FARADAIC ETCH RATE AND OXIDANT DEMAND OF A III–V COMPOUND

1. Statement

A III–V compound with molar mass M and density ρ dissolves by oxidation. Each formula unit gives up n electrons, and the anodic partial current density at its surface is j. The surface then recedes along its normal at the rate

R = j M / (n F ρ).   (1)

At zero net current, with H₂O₂ or Br₂ as the oxidant, each dissolved formula unit consumes

ν = n/2   (2)

oxidant molecules. The oxidant flux into the surface is therefore

J = j/(2F) = n ρ R/(2M).   (3)

For GaAs that dissolves to Ga(III), n = 6 if the arsenic ends as As(III) and n = 8 if it ends as As(V). The demand is 3 molecules per GaAs in the first case and 4 in the second. In ammonia-peroxide solution, with As(III) as the final state, the overall reaction is

GaAs + 3 H₂O₂ + 2 OH⁻ → Ga(OH)₄⁻ + H₂AsO₃⁻ + H₂O.   (4)

Ammonia supplies the hydroxide through NH₃ + H₂O ⇌ NH₄⁺ + OH⁻.

2. Conventions and common premises

The elementary charge e is positive, F = N_A e, and j is counted positive for oxidation of the solid. One unit of charge is counted when a bond at the surface loses one electron. This can happen by capture of a hole h⁺, by injection of an electron into the conduction band, or by direct transfer to an oxidant molecule. If each electron is removed by hole capture, n is the number of holes per formula unit. If the transfer is direct, j is an equivalent current density: F times the molar flux of transferred electrons.

The solid is dense and has the composition of its formula. Both elements dissolve in the ratio 1:1, no solid residue builds up, and all anodic charge serves dissolution. Equation (2) further requires that the oxidant is reduced at the solid alone, with no decomposition and no later reaction in the bath.

3. Use of the result

3a. Rate and consumption in a model bath

Take a model GaAs crystal with an assumed density of 5.3 g/cm³. The atomic masses are 69.723 amu for Ga and 74.922 amu for As, so M = 144.65 g/mol. Let the equivalent anodic current density have the assumed value 1 mA/cm². For As(III), equation (1) with n = 6 gives

R = 0.471 nm/s,

and equation (3) gives a peroxide flux of 5.18 × 10⁻⁹ mol/(cm² s).

Removal of 100 nm takes 212 s. On an area of 100 cm² this dissolves 3.66 × 10⁻⁵ mol of GaAs and consumes 1.10 × 10⁻⁴ mol of H₂O₂. A bath of 1000 cm³ that starts with 10 mol/m³ of H₂O₂ loses 1.10 percent of its peroxide.

At the same j, the As(V) product would give R = 0.354 nm/s, which is 6/8 of the As(III) rate. At the same depth it would need 8/6 of the peroxide.

3b. Depth limit of a closed bath

A closed bath of volume V and initial oxidant concentration C₀ holds C₀V moles of oxidant. By equation (2) these dissolve 2C₀V/n moles of the compound. Divide the corresponding volume by the etched area A:

h_max = 2 M C₀ V/(n ρ A).   (5)

The same limit follows from a rate law. Let the bath be well mixed and let the oxidant flux be J = kC, with a constant k. Then V dC/dt = −AkC, so C = C₀ exp(−Akt/V). The current density is j = 2FkC, and equation (1) gives

h_max = (2Mk/(nρ)) ∫₀^∞ C dt = (2Mk/(nρ)) · C₀V/(Ak).

The constant k cancels, and equation (5) is recovered. For the model bath above, h_max = 9100 nm, provided that the crystal is thicker than this.

3c. Further oxidation in the bath

Suppose that the arsenic leaves the surface as As(III) and is then oxidised in solution:

H₂AsO₃⁻ + H₂O₂ + OH⁻ → HAsO₄²⁻ + 2 H₂O.

The charge that crosses the surface is still 6 per GaAs, so equation (1) keeps n = 6. The bath now consumes 3 + 1 = 4 molecules of H₂O₂ per GaAs. The rate thus depends on the oxidation state at departure from the surface, and the total demand depends on the final state in the bath.

3d. External current

If an outer circuit carries a net anodic current density i, with 0 ≤ i ≤ j, the oxidant has to take up the remainder j − i. Its flux is (j − i)/(2F), and the demand per formula unit is (n/2)(1 − i/j). This becomes n/2 at open circuit and zero when the outer circuit takes up the whole anodic current.

3e. Product state from charge and depth

Let a fraction x of the arsenic leave GaAs as As(V) and the rest as As(III). The mean charge number is

n̄ = 6(1 − x) + 8x = 6 + 2x.

In an anodic cell without an oxidant, the charge per area Q and the etched depth h determine n̄ = QM/(Fρh), hence x = (n̄ − 6)/2. For the model crystal, take illustrative readings of Q = 0.24 C/cm² and h = 100 nm. They give n̄ = 6.79 and x = 0.394.

The illustrative reading lies between the lines for pure As(III) and pure As(V), somewhat closer to the As(III) line. The lines show the charge per area Q = n̄Fρh/M against the etched depth h for n̄ = 6 and n̄ = 8, with the density of the model crystal held at 5.3 g/cm³. They separate in proportion to the depth, so a given error in Q matters less for x after a deeper etch.

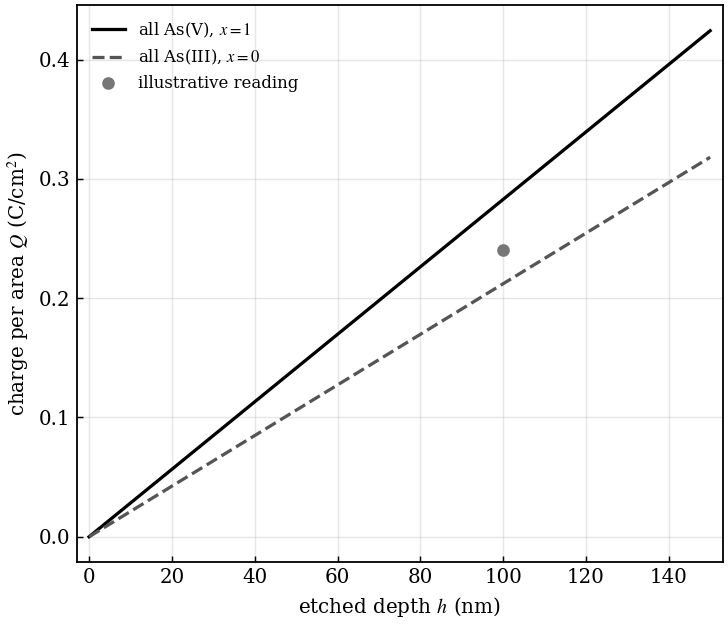

4. First derivation: balance of elements and charge

This route treats the reaction as a set of linear equations and the solid as a continuum. It assigns no oxidation numbers and uses no picture of the bonds.

4a. Charge per formula unit

Let AB be the compound. Per formula unit, its dissolved products together contain N_O oxygen atoms and N_H hydrogen atoms, and they carry the total charge Ze. Write the anodic half-reaction with unknown coefficients a, n and b:

AB + a OH⁻ + n h⁺ → products + b H₂O.

The elements A and B are balanced by construction. The remaining balances are

oxygen: a = N_O + b,
hydrogen: a = N_H + 2b,
charge: n − a = Z.

Subtract the first equation from the second to obtain b = N_O − N_H. The first then gives a = 2N_O − N_H, and the third gives

n = 2N_O − N_H + Z.   (6)

A negative b means that water stands on the left. If a product takes up a proton, N_H and Z both rise by 1 and n stays the same. If a product takes up a water molecule, 2N_O and N_H both rise by 2 and n again stays the same. The result therefore does not depend on the degree of protonation or hydration chosen for the products.

For Ga(OH)₄⁻ and H₂AsO₃⁻, N_O = 7, N_H = 6 and Z = −2. Equation (6) gives n = 6, with a = 8 and b = 1:

GaAs + 8 OH⁻ + 6 h⁺ → Ga(OH)₄⁻ + H₂AsO₃⁻ + H₂O.   (7)

For Ga(OH)₄⁻ and HAsO₄²⁻, N_O = 8, N_H = 5 and Z = −3. Now n = 8, with a = 11 and b = 3:

GaAs + 11 OH⁻ + 8 h⁺ → Ga(OH)₄⁻ + HAsO₄²⁻ + 3 H₂O.

4b. Charge per oxidant molecule

Write H₂O₂ → c OH⁻ + m h⁺. The oxygen balance and the hydrogen balance both give c = 2, and the charge balance 0 = −c + m gives m = 2. For Br₂ → c Br⁻ + m h⁺, the bromine balance gives c = 2 and the charge balance gives m = 2. Hence

H₂O₂ → 2 OH⁻ + 2 h⁺,
Br₂ → 2 Br⁻ + 2 h⁺.

At zero net current, the charge supplied by the oxidant equals the charge used by the solid. For ν molecules per formula unit this reads 2ν = n, which is equation (2). Three times the peroxide reaction added to equation (7) cancels six holes and six hydroxide ions and leaves equation (4).

4c. Volume swept by the surface

In a time dt, an area A of the surface recedes by R dt. The removed volume is AR dt, its mass is ρAR dt, and its amount is

dN = ρ A R dt/M.

Dissolution of this amount requires the charge nF dN. The anodic partial current delivers jA dt. Equate the two:

n F ρ A R dt/M = j A dt.

Division by A dt and solution for R give equation (1). The orientation of the surface does not enter, so facets with the same n have the same ratio R/j.

5. Second derivation: valence electrons and surface stages

This route counts electrons in the species and follows single formula units at the surface through their successive stages. It uses neither a balanced half-reaction nor a swept charge.

5a. Electrons given up by GaAs

Count the valence electrons of neutral atoms as 3 for Ga, 5 for As, 6 for O, 7 for Br and 1 for H. The cores stay unchanged. One GaAs unit brings 3 + 5 = 8 valence electrons. Ligands enter as OH⁻, each with 6 + 1 + 1 = 8 valence electrons, and a proton that leaves a ligand takes none with it. The electrons of a product beyond those of its ligands remain from the solid.

Ga(OH)₄⁻: 3 + 4·7 + 1 = 4·8, so none remains.
H₂AsO₃⁻: 5 + 3·6 + 2 + 1 = 3·8 + 2, so 2 remain.
HAsO₄²⁻: 5 + 4·6 + 1 + 2 = 4·8, so none remains.

The two electrons that remain in As(III) are its lone pair. Since electrons are conserved, the solid gives up n = 8 − 2 = 6 electrons per GaAs for As(III) and n = 8 − 0 = 8 for As(V).

5b. Electrons taken up by the oxidant

H₂O₂ has 2·6 + 2 = 2·8 − 2 valence electrons, whereas two OH⁻ ions have 2·8. Br₂ has 2·7 = 2·8 − 2, whereas two Br⁻ ions have 2·8. Each molecule thus takes up 2 electrons. If no electrons accumulate in the solid and none leave through an outer circuit, n electrons per formula unit require n/2 molecules. This is equation (2).

5c. Steady passage through the stages

Let a formula unit at the surface pass through L stages before it detaches. The areal density of units in stage m is c_m. Step m leads out of stage m at the net rate p_m per area and removes q_m electrons per unit. A purely chemical step has q_m = 0. By the electron count, q₁ + q₂ + … + q_L = n.

Step L detaches the unit and exposes a fresh one in stage 1. The populations obey

dc₁/dt = p_L − p₁,
dc_m/dt = p_{m−1} − p_m for m = 2, …, L.

In the steady state the left sides vanish, so all steps have a common rate p_m = r. The current density is the sum over the steps:

j = e (q₁p₁ + q₂p₂ + … + q_Lp_L) = n e r.   (8)

Each detached unit has the mass M/N_A and removes the volume M/(N_A ρ). The surface therefore recedes at

R = r M/(N_A ρ).   (9)

Insert r = j/(ne) from equation (8) and use N_A e = F. The result is equation (1).

5d. Cancellation of the rate constants

Let the steps be irreversible, with p_m = w_m c_m and positive frequencies w_m. In the steady state c_m = r/w_m. If c_s is the total areal density of surface units, summation over the stages gives

r = c_s/(1/w₁ + 1/w₂ + … + 1/w_L).

The frequencies determine r and thereby both j and R. They cancel in the ratio R/j = M/(nFρ).

6. What each route assumes

Both routes use the common premises of section 2, and both need the identity of the dissolved products.

The first route assumes conservation of elements and charge, products composed of A, B, oxygen and hydrogen, and a uniform density ρ. It equates charge and removed amount within each interval dt, so it also requires that the charge stored in partly oxidised surface units does not change. Under this premise equation (1) holds at each instant, even when j varies with time. No mechanism and no sequence of steps is assumed.

The second route assumes conservation of electrons, unchanged atomic cores and ligands that enter as closed-shell ions. For the rate it assumes a cyclic sequence of stages, one fresh unit exposed per detached unit, and steady populations. The steady populations keep the stored charge constant. No rate law is needed for equations (8) and (9); the irreversible steps of section 5d are an added premise of that section.